# Real-time DFTB in a moving non-orthogonal basis

**Conventions.** Formulas are in Hartree atomic units, $\hbar=e=m_e=4\pi\varepsilon_0=1$, and the electron has charge $-1$. A dot means $d/dt$ and a dagger the Hermitian conjugate.

The basis is a finite set of linearly independent orbitals $\phi_m$, each rigidly attached to an atom. The nuclei follow prescribed differentiable paths. Define

$$S_{mn}=\langle\phi_m|\phi_n\rangle,\qquad H_{mn}=\langle\phi_m|\hat H|\phi_n\rangle,\qquad D_{mn}=\langle\phi_m|\dot\phi_n\rangle .$$

$H$ is Hermitian. $S$ is Hermitian and positive definite, hence invertible.

Both spins share the orbitals $\psi_j=\sum_m c_{mj}\phi_m$, which are orthonormal at the initial time and have constant occupations $0\le\nu_j\le2$. With $c_j$ the column of coefficients, the density matrix and the electron number are

$$\rho=\sum_j\nu_j\,c_jc_j^\dagger,\qquad N_e=\sum_j\nu_j\,c_j^\dagger Sc_j=\mathrm{Tr}(\rho S).$$

## Problem 1. Coefficients in a moving basis

Require the residual $(i\partial_t-\hat H)\psi_j$ to be orthogonal to every basis function. Find $\dot c_j$, express $\dot S$ through $D$, and show that the orbitals stay orthonormal.

**Solution.** Both the coefficients and the basis depend on time:

$$\partial_t\psi_j=\sum_n\left(\dot c_{nj}\,\phi_n+c_{nj}\,\dot\phi_n\right).$$

Projection on $\langle\phi_m|$ gives $i(S\dot c_j+Dc_j)=Hc_j$, or

$$\dot c_j=Gc_j,\qquad G=-iS^{-1}H-S^{-1}D. \tag{1}$$

The product rule gives $\dot S_{mn}=\langle\phi_m|\dot\phi_n\rangle+\langle\dot\phi_m|\phi_n\rangle=D_{mn}+D_{nm}^*$. From (1), $SG=-iH-D$ and $G^\dagger S=iH-D^\dagger$. The Hamiltonian cancels in their sum, so

$$\dot S=D+D^\dagger=-(SG+G^\dagger S). \tag{2}$$

For any two orbitals,

$$\frac{d}{dt}\left(c_j^\dagger Sc_l\right)=c_j^\dagger\left(G^\dagger S+\dot S+SG\right)c_l=0 .$$

All scalar products keep their initial values.

## Problem 2. The equation of motion for the density matrix

Derive $\dot\rho$. Show that $\mathrm{Tr}(\rho S)$ is conserved and that a closed shell remains a closed shell. Find the rate of change of $N_e$ when the terms in $D$ are dropped.

**Solution.** The occupations are constant, so (1) gives $\dot\rho=G\rho+\rho G^\dagger$. With $G^\dagger=iHS^{-1}-D^\dagger S^{-1}$,

$$\boxed{\dot\rho=-i\left(S^{-1}H\rho-\rho HS^{-1}\right)-\left(S^{-1}D\rho+\rho D^\dagger S^{-1}\right)} \tag{3}$$

Combine this with (2):

$$\frac{d}{dt}(\rho S)=G\rho S+\rho G^\dagger S-\rho\left(SG+G^\dagger S\right)=[G,\rho S]. \tag{4}$$

The trace of a commutator vanishes, so $N_e=\mathrm{Tr}(\rho S)$ is constant.

In a closed shell every $\nu_j$ is 0 or 2, which is the statement $Y=(\rho S)^2-2\rho S=0$. By (4), $\dot Y=[G,Y]$. This equation is linear and homogeneous, so $Y=0$ persists.

The first bracket of (3) contributes nothing to $\mathrm{Tr}(\dot\rho S)$, by the cyclic property of the trace. Without the second bracket, therefore,

$$\dot N_e=\mathrm{Tr}(\rho\dot S).$$

The terms in $D$ cancel this change. The proofs used the Hermiticity of $H$ and no other property of it, so they hold when $H$ depends on time and on $\rho$.

## Problem 3. Two moving atoms

Two identical real, normalised s orbitals sit at $x_1<x_2$ on the $x$ axis. Their overlap is $s(R)$, with $R=x_2-x_1$.

(a) Find $D$ for motion along the axis.

(b) Solve (3) for two electrons in the bonding orbital during a symmetric stretch. Take $H$ real with $H_{11}=H_{22}$.

(c) Decide whether $D$ can be recovered from $\dot S$.

**Solution.** (a) For a real normalised function, $\langle\phi|\dot\phi\rangle=\tfrac12\,d\langle\phi|\phi\rangle/dt=0$. Orbital $n$ depends on time through $x_n$, and $\partial s/\partial x_2=-\partial s/\partial x_1=s'$, where $s'=ds/dR$. Hence

$$D=s'\begin{pmatrix}0&\dot x_2\\-\dot x_1&0\end{pmatrix}.$$

The off-diagonal element of $D+D^\dagger$ is $s'\dot R=\dot s$, as (2) requires.

(b) Let $T$ be the $2\times2$ matrix with zeros on the diagonal and ones off it. For $\dot x_2=-\dot x_1=\dot R/2$,

$$S=1+sT,\qquad D=\tfrac12\dot s\,T,\qquad \rho=p(t)\,(1+T).$$

These matrices and $H$ are all functions of $T$. They commute, and the first bracket of (3) vanishes. Since $T(1+T)=1+T$, the second bracket gives

$$\dot p=-\frac{\dot s}{1+s}\,p,\qquad p=\frac{1}{1+s}.$$

The constant of integration is fixed by $N_e=2p(1+s)=2$.

Without $D$, $p$ would keep its initial value. For an assumed model overlap falling from $s_0$ = 0.2 to $s_1$ = 0.1, the electron count would go from 2 to $2(1+s_1)/(1+s_0)$ = 1.83.

(c) It cannot. A rigid translation, $\dot x_1=\dot x_2\ne0$, has $\dot S=0$, while $D$ is antisymmetric and nonzero for $s'\ne0$. Equation (2) fixes the Hermitian part of $D$ and leaves the anti-Hermitian part to be computed from the orbitals.

## Problem 4. The self-consistent-charge Hamiltonian

Let $\Pi_A$ be the diagonal matrix with ones on the orbitals of atom $A$ and zeros elsewhere. The Mulliken population of that atom is

$$q_A=\mathrm{Tr}(\rho Q^A),\qquad Q^A=\tfrac12\left(\Pi_AS+S\Pi_A\right).$$

In second-order density-functional tight binding (DFTB), with a uniform field $\mathcal E(t)$ along $x$, the part of the energy that depends on $\rho$ is

$$E=\mathrm{Tr}(\rho H^0)+\tfrac12\sum_{AB}\gamma_{AB}(q_A-q_A^0)(q_B-q_B^0)+\mathcal E\sum_Ax_A(q_A-q_A^0).$$

Here $H^0$ is the Hermitian matrix of the neutral reference, $q_A^0$ is the valence population of the neutral atom and $x_A$ its coordinate. The charge kernel $\gamma$ is real, symmetric and positive semidefinite, and it acts instantaneously.

Find $H$ from $\delta E=\mathrm{Tr}(H\,\delta\rho)$, and find the dipole. Show that $E$ is conserved for fixed nuclei and zero field.

**Solution.** Since $\delta q_A=\mathrm{Tr}(Q^A\delta\rho)$,

$$H=H^0+\sum_AV_AQ^A,\qquad V_A=\sum_B\gamma_{AB}(q_B-q_B^0)+\mathcal E x_A. \tag{5}$$

For $m$ on $A$ and $n$ on $B$ this reads $H_{mn}=H^0_{mn}+\tfrac12S_{mn}(V_A+V_B)$. The matrix is Hermitian, so Problem 2 applies. Equations (3) and (5) form a closed nonlinear system for $\rho$: real-time DFTB.

Because $\sum_AQ^A=S$, the populations add up to the conserved $N_e$. The dipole of the atomic charges is

$$d=-\sum_Ax_A(q_A-q_A^0)=-\mathrm{Tr}(\rho X)+\sum_Ax_Aq_A^0,\qquad X=\sum_Ax_AQ^A .$$

The field enters $H$ as $\mathcal EX$.

For fixed nuclei $D=0$. In zero field the cyclic property of the trace then gives

$$\dot E=\mathrm{Tr}(H\dot\rho)=-i\,\mathrm{Tr}\left(HS^{-1}H\rho-H\rho HS^{-1}\right)=0 .$$

## Problem 5. The kick

From here on the nuclei are fixed, and the basis and $H^0$ are real. The system starts in a self-consistent closed-shell ground state $\rho_0$. Its real orbitals are the columns of a square matrix $C$, with

$$H[\rho_0]\,C=SC\varepsilon,\qquad C^TSC=1,$$

and $\varepsilon$ diagonal. The index $i$ labels occupied orbitals, $a$ empty ones, and $j,l$ either kind. All gaps $\Delta_{ia}=\varepsilon_a-\varepsilon_i$ are positive.

Apply $\mathcal E(t)=k\,\delta(t)$. Find $\rho(0^+)$, and expand it to first order in $k$ in the orbital basis.

**Solution.** Take a pulse of area $k$ and let its duration go to zero. The terms of $H$ other than $\mathcal EX$ are bounded, so their effect during the pulse vanishes in this limit. With the accumulated area $\theta=\int^t\mathcal E\,dt'$ as variable, (1) becomes $dc_j/d\theta=-iS^{-1}Xc_j$. Integration from 0 to $k$ gives

$$\rho(0^+)=e^{-ikS^{-1}X}\,\rho_0\,e^{ikXS^{-1}} . \tag{6}$$

Write $\rho=CPC^T$. The ground state is $P_0=\mathrm{diag}(\nu_j)$, with $\nu_i=2$ and $\nu_a=0$. Define the transition charges and the position matrix

$$q_A^{jl}=(C^TQ^AC)_{jl},\qquad \xi_{jl}=(C^TXC)_{jl}=\sum_Ax_A\,q_A^{jl}.$$

Both are real and symmetric in $j,l$. From $S^{-1}=CC^T$ follows $S^{-1}X=C\xi C^{-1}$, and (6) becomes $P(0^+)=e^{-ik\xi}P_0e^{ik\xi}$. To first order,

$$\delta P_{jl}(0^+)=-ik\,\xi_{jl}(\nu_l-\nu_j),\qquad \delta P_{ai}(0^+)=-2ik\,\xi_{ia}. \tag{7}$$

The occupied–occupied and empty–empty blocks are unchanged at this order.

## Problem 6. Linear motion and the Casida matrix

Linearise (3) about $\rho_0$ for $t>0$ and reduce it to a set of coupled oscillators.

**Solution.** With $D=0$ and $S^{-1}=CC^T$, equation (3) reads $\dot P=-i[C^THC,P]$. Put $C^THC=\varepsilon+\delta h$. To first order,

$$\delta\dot P_{jl}=-i(\varepsilon_j-\varepsilon_l)\,\delta P_{jl}-i(\nu_l-\nu_j)\,\delta h_{jl}.$$

Blocks with $\nu_j=\nu_l$ have no source and start at zero, so they stay zero. For the others write $\delta P_{ai}=u_{ia}+iv_{ia}$ with real $u,v$, and $\delta P_{ia}=\delta P_{ai}^*$. The populations change by

$$\delta q_A=\sum_{ia}q_A^{ia}\left(\delta P_{ai}+\delta P_{ia}\right)=2\sum_{ia}q_A^{ia}u_{ia}.$$

Treat the pair $ia$ as one index. From now on $u$, $v$ and $\xi$ denote vectors over pairs, and $\Delta$ is the diagonal matrix of the gaps. By (5),

$$\delta h_{ai}=2(Ku)_{ia},\qquad K_{ia,i'a'}=\sum_{AB}q_A^{ia}\,\gamma_{AB}\,q_B^{i'a'} .$$

Separate $\delta\dot P_{ai}=-i\Delta_{ia}\delta P_{ai}-2i\,\delta h_{ai}$ into real and imaginary parts:

$$\dot u=\Delta v,\qquad \dot v=-\Delta u-4(Ku) .$$

In the factor 4, one 2 is the double occupation and the other comes from $\delta P_{ai}+\delta P_{ia}$. Eliminate $v$ and substitute $u=\Delta^{1/2}w$:

$$\ddot w=-Mw,\qquad M=\Delta^2+4\,\Delta^{1/2}K\Delta^{1/2}. \tag{8}$$

$M$ is the Casida matrix of the kernel $\gamma$ for singlets, the modes in which both spins move in phase. The Casida singlet energies $\Omega_I$ are defined by

$$MF_I=\Omega_I^2F_I,\qquad F_I^TF_J=\delta_{IJ}.$$

$K$ inherits positive semidefiniteness from $\gamma$, and $\Delta$ is positive definite. Thus $M$ is positive definite, and every $\Omega_I$ is real and can be taken positive.

## Problem 7. The dipole and its transform

Find the induced dipole $\delta d(t)$ to first order in $k$. Evaluate

$$\alpha(z)=\frac1k\int_0^\infty\delta d(t)\,e^{izt}\,dt,\qquad z=\omega+i\eta,\quad\eta>0,$$

and locate its poles. Find the total strength and the static limit.

**Solution.** Equation (7) gives $u(0^+)=0$ and $v(0^+)=-2k\xi$. Hence $w(0^+)=0$ and $\dot w(0^+)=-2k\,\Delta^{1/2}\xi$. Expand in the eigenvectors of $M$:

$$w(t)=-2k\sum_IF_I\left(F_I^T\Delta^{1/2}\xi\right)\frac{\sin\Omega_It}{\Omega_I}.$$

The dipole is $\delta d=-\sum_Ax_A\delta q_A=-2\,\xi^T\Delta^{1/2}w$, so

$$\delta d(t)=k\sum_If_I\,\frac{\sin\Omega_It}{\Omega_I},\qquad f_I=4\left(F_I^T\Delta^{1/2}\xi\right)^2 . \tag{9}$$

Here $f_I$ is the oscillator strength for polarisation along $x$, without orientational averaging. For $\eta>0$, $\int_0^\infty e^{izt}\sin\Omega t\,dt=\Omega/(\Omega^2-z^2)$. Therefore

$$\boxed{\alpha(z)=\sum_I\frac{f_I}{\Omega_I^2-z^2}} \tag{10}$$

The field has the constant transform $k$, so $\alpha$ is the polarisability. Continued to all $z$, it has poles at $\pm\Omega_I$ for every Casida singlet with $f_I\ne0$. Partial fractions give

$$\mathrm{Im}\,\alpha=\sum_I\frac{f_I}{2\Omega_I}\left[\frac{\eta}{(\omega-\Omega_I)^2+\eta^2}-\frac{\eta}{(\omega+\Omega_I)^2+\eta^2}\right].$$

Each pole contributes a Lorentzian of half-width $\eta$. For $\omega>0$ and $\eta\to0^+$ it becomes $(\pi f_I/2\Omega_I)\,\delta(\omega-\Omega_I)$.

Completeness of the $F_I$ gives the total strength:

$$\sum_If_I=4\sum_{ia}\Delta_{ia}\,\xi_{ia}^2 . \tag{11}$$

$K$ is absent from (11). For given ground-state orbitals and gaps, the coupling shifts the poles and redistributes a fixed total strength.

At $z=0$, equation (10) is $4\,\xi^T\Delta^{1/2}M^{-1}\Delta^{1/2}\xi$, that is,

$$\alpha(0)=\xi^T\left(\Delta/4+K\right)^{-1}\xi\;\le\;\alpha_{\rm free}=4\sum_{ia}\frac{\xi_{ia}^2}{\Delta_{ia}} . \tag{12}$$

The inequality holds because $K$ is positive semidefinite.

The premises of (9)–(12) are fixed nuclei, a closed shell with a gap, real orbitals, an instantaneous kernel and first order in $k$.

## Problem 8. A model sodium chain

Place an even number $N$ of atoms at $x_n=\left(n-\tfrac{N+1}{2}\right)R$, with $n=1,\dots,N$. Each has one s orbital and $q_n^0=1$, and the chain is neutral. Let $T_{mn}=1$ for nearest neighbours and 0 otherwise. The model is

$$H^0=-\beta T,\qquad S=1+sT,\qquad \gamma_{mn}=\left[(x_m-x_n)^2+U^{-2}\right]^{-1/2},$$

with $\beta>0$, $0\le s<\tfrac12$ and on-site repulsion $U>0$.

(a) Find the ground state and the transition charges.

(b) Find the selection rule.

(c) Solve the case $N=2$.

**Solution.** (a) The eigenvectors and eigenvalues of $T$ are

$$\chi_{nj}=\sqrt{\frac{2}{N+1}}\,\sin\frac{nj\pi}{N+1},\qquad \lambda_j=2\cos\frac{j\pi}{N+1},\qquad j=1,\dots,N .$$

They diagonalise both $H^0$ and $S$. With $\sigma_j=1+s\lambda_j>0$,

$$C_{nj}=\frac{\chi_{nj}}{\sqrt{\sigma_j}},\qquad \varepsilon_j=-\frac{\beta\lambda_j}{\sigma_j}.$$

The energy rises with $j$, so the orbitals $j\le N/2$ are occupied. Using $(SC)_{nj}=\sqrt{\sigma_j}\,\chi_{nj}$,

$$q_n^{jl}=\tfrac12\,\chi_{nj}\chi_{nl}\left(\sqrt{\frac{\sigma_j}{\sigma_l}}+\sqrt{\frac{\sigma_l}{\sigma_j}}\right). \tag{13}$$

Since $\chi_{n,N+1-j}^2=\chi_{nj}^2$, the populations are

$$q_n=2\sum_{j\le N/2}\chi_{nj}^2=\sum_{j=1}^N\chi_{nj}^2=1 .$$

Every atom is neutral, all $V_n$ vanish in zero field, and the state is self-consistent.

(b) Under the reflection $n\to N+1-n$, $\chi_{nj}$ takes the factor $(-1)^{j+1}$ and $q_n^{ia}$ the factor $(-1)^{i+a}$. The kernel is invariant, so $M$ splits into an even and an odd block according to the parity of $i+a$. The coordinate $x_n$ is odd, so $\xi_{ia}=0$ for even $i+a$. Roots of the even block have $f_I=0$ and give no pole in (10).

(c) There is one pair, with

$$\Delta=\frac{2\beta}{1-s^2},\qquad q_1^{12}=-q_2^{12}=\frac{1}{2\sqrt{1-s^2}},\qquad K=\frac{U-\gamma_{12}}{2(1-s^2)},\qquad \xi=-\frac{R}{2\sqrt{1-s^2}} .$$

Equations (8), (9) and (12) give

$$\Omega=\frac{2\sqrt{\beta(\beta+U-\gamma_{12})}}{1-s^2},\qquad f=\frac{2\beta R^2}{(1-s^2)^2},\qquad \alpha(0)=\frac{R^2}{2(\beta+U-\gamma_{12})} .$$

The cost $U-\gamma_{12}>0$ of moving charge between the atoms raises $\Omega$ above $\Delta$.

## Problem 9. The plasmon of the chain

Take the assumed parameters $R$ = 3.0 Å, $\beta$ = 0.6 eV, $s$ = 0.1 and $U$ = 4 eV. All results below belong to this model. Define the longitudinal plasmon as the root of largest strength, with energy $\Omega_p$ and strength $f_p$.

(a) For $N=2,4,8$, compare $\Omega_p$ with the gap $\Delta_{HL}$ between the highest occupied and the lowest empty orbital.

(b) For $N=8$, find the origin of the shift and the response to a kick of $k$ = 0.001 atomic units.

(c) For $N=8$, decide whether the lowest singlet appears in $\mathrm{Im}\,\alpha$.

**Solution.** (a) Build $K$ and $\xi$ from (13) and diagonalise $M$, whose dimension is $N^2/4$. The kernel is positive definite for these three chains, as Problem 6 requires. In each chain the lowest root of the odd block carries more than four fifths of the sum (11), so it is the plasmon. Polarisabilities are listed as volumes.

| $N$ | $\Delta_{HL}$ (eV) | $\Omega_p$ (eV) | $f_p$ | $f_p/\sum_I f_I$ | $\alpha(0)$ (Å³) | $\alpha_{\rm free}$ (Å³) |
|---|---|---|---|---|---|---|
| 2 | 1.21 | 1.93 | 1.45 | 1 | 42.4 | 108 |
| 4 | 0.744 | 1.42 | 3.12 | 0.976 | 172 | 628 |
| 8 | 0.417 | 0.965 | 6.30 | 0.930 | 762 | 4010 |

Along this series the plasmon energy falls and its strength grows. The ratio $\Omega_p/\Delta_{HL}$ rises from 1.60 to 2.31.

(b) The pair $i=4$, $a=5$ has weight 0.978 in the normalised plasmon eigenvector. Its diagonal coupling is $K_{HL}$ = 0.463 eV. The Rayleigh principle, applied to the odd block with this pair as trial vector, gives

$$\Omega_p\le\sqrt{\Delta_{HL}^2+4\Delta_{HL}K_{HL}} .$$

The bound is 0.973 eV, against the root 0.965 eV. Under the square root the Coulomb term is 4.43 times the term $\Delta_{HL}^2$. The induced charge thus supplies the larger part of the restoring force.

The mode is odd, so one half of the chain gains the charge that the other half loses. By (9), its term in the dipole has the amplitude $kf_p/\Omega_p$ = 0.178 atomic units and the period $2\pi/\Omega_p$ = 4.29 fs.

(c) The lowest root of the full $16\times16$ matrix lies at 0.810 eV, below the plasmon. It belongs to the even block, has zero strength and is absent from $\mathrm{Im}\,\alpha$. The first line in the kick spectrum of the eight-atom model chain is the plasmon, at 0.965 eV.

The tallest peak of $\mathrm{Im}\,\alpha$ moves from $\Delta_{HL}$ = 0.417 eV to $\Omega_p$ when the coupling is switched on. The plot shows the imaginary part of (10) for $N=8$ on a logarithmic scale, with and without $K$, for the same ground state and a half-width chosen as $\eta=\beta/10$. At the energy of the lowest singlet the coupled curve rises smoothly towards the plasmon and has no peak.

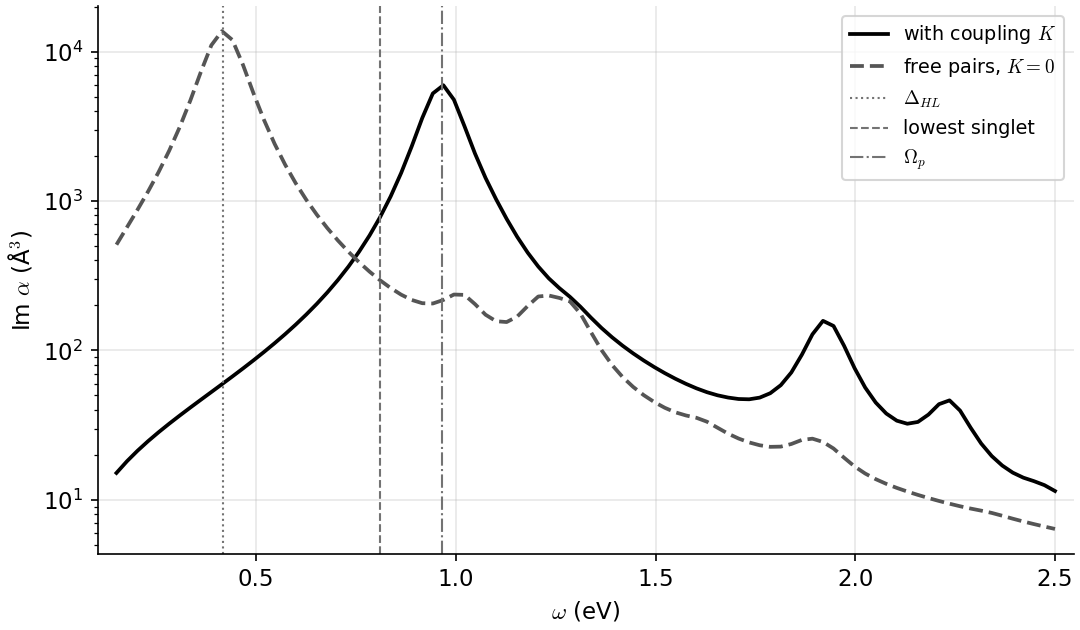

